Dear colleague,

Take As implanted at 20 keV into amorphous Si. How do the mean total path length and its spread respond if you raise the energy to 30 keV, lower the atomic density by 5 %, or replace As by P or Sb, one change at a time?

**Premises.** The target is random and uniform, collisions are independent, electronic loss is left out, and the ion moves until its energy is zero. $R$ is measured along the track, not in depth. With $N$ the atomic density and $T$ the energy transfer,

$$d\sigma=C\,E^{-m}T^{-1-m}dT,\quad 0<T<\gamma E,\quad \gamma=\frac{4M_1M_2}{(M_1+M_2)^2},\quad 0<m<1,$$

and the moments of $R$ are finite.

**The result.** Follow the ion over a first short step $\delta x$. The step adds $n\,\delta x\,\langle R^{n-1}\rangle$ to $\langle R^n\rangle$, and collisions in it lower the energy. To first order the two effects balance:

$$n\langle R^{n-1}\rangle(E)=N\int d\sigma\,\big[\langle R^n\rangle(E)-\langle R^n\rangle(E-T)\big].$$

The one length that $E$ and $NC$ can form is $E^{2m}/(NC)$, so $\langle R^n\rangle=A_nE^{2mn}$ with $A_0=1$. Setting $T=tE$ gives

$$A_n=\frac{nA_{n-1}}{NC\,I_n},\qquad I_n=\int_0^\gamma t^{-1-m}\big[1-(1-t)^{2mn}\big]dt.$$

The relative variance is therefore $s=A_2/A_1^2-1=2I_1/I_2-1$.

I assume $m=$ 0.5 throughout. Then $I_1=2\sqrt\gamma$ and $I_2=4\sqrt\gamma-\tfrac23\gamma^{3/2}$, so

$$\langle R\rangle=\frac{E}{2NC\sqrt\gamma},\qquad s=\frac{\gamma}{6-\gamma}.$$

Equal masses ($\gamma=1$) give $s=1/5$.

**Reasoning first.**

- *Energy up.* The mean loss per length, $N\int T\,d\sigma=2NC\sqrt\gamma$, does not depend on $E$. The mean path must grow in proportion to $E$. The standard deviation grows equally, since $s$ does not contain $E$.
- *Density down.* All distances stretch as $1/N$. Mean and standard deviation rise together, and $s$ stays.
- *Another ion.* The ratio $\int T^2d\sigma/\int T\,d\sigma=\gamma E/3$ measures how lumpy the loss is. For ions heavier than Si, $\gamma$ falls as the ion mass grows. P should thus raise the relative spread and Sb should lower it. The mean also needs the new $C$, which $\gamma$ alone does not supply.

**Now the calculation.** I take atomic masses of 28.085 (Si), 30.974 (P), 74.922 (As) and 121.76 (Sb) amu, and an assumed $NC=$ 0.45 keV/nm for As at the initial density. The lengths below belong to this model.

| Case | $\gamma$ | Mean path (nm) | Standard deviation (nm) | Relative standard deviation (%) |
|---|---|---|---|---|
| As, initial | 0.793 | 25.0 | 9.74 | 39.0 |
| As, higher energy | 0.793 | 37.4 | 14.6 | 39.0 |
| As, lower density | 0.793 | 26.3 | 10.3 | 39.0 |
| P, initial energy and density | 0.998 | needs $C$ | needs $C$ | 44.7 |
| Sb, initial energy and density | 0.609 | needs $C$ | needs $C$ | 33.6 |

The energy change lengthens both mean and standard deviation by 50 %, and the density change lengthens both by 5.26 %. Relative to As, the relative standard deviation rises by 14.4 % for P and falls by 13.9 % for Sb. Energy and density thus rescale the path-length distribution, while the mass ratio changes its relative width.

The plot below shows the relative standard deviation of the path length against the ion mass, for a Si target and $m=$ 0.5. The curve peaks where the ion is as heavy as a Si atom and falls towards heavier ions. P lies close to the peak, while As and Sb lie successively further down the slope.

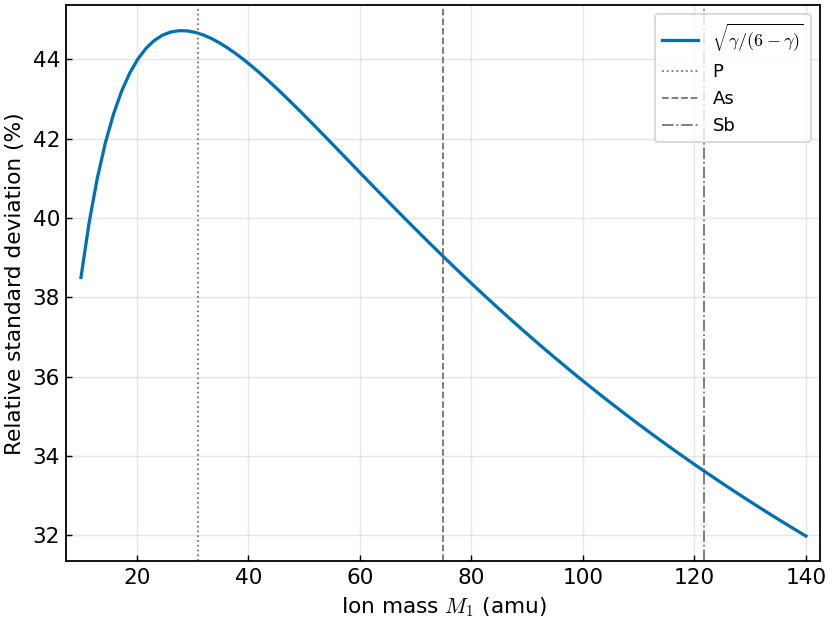

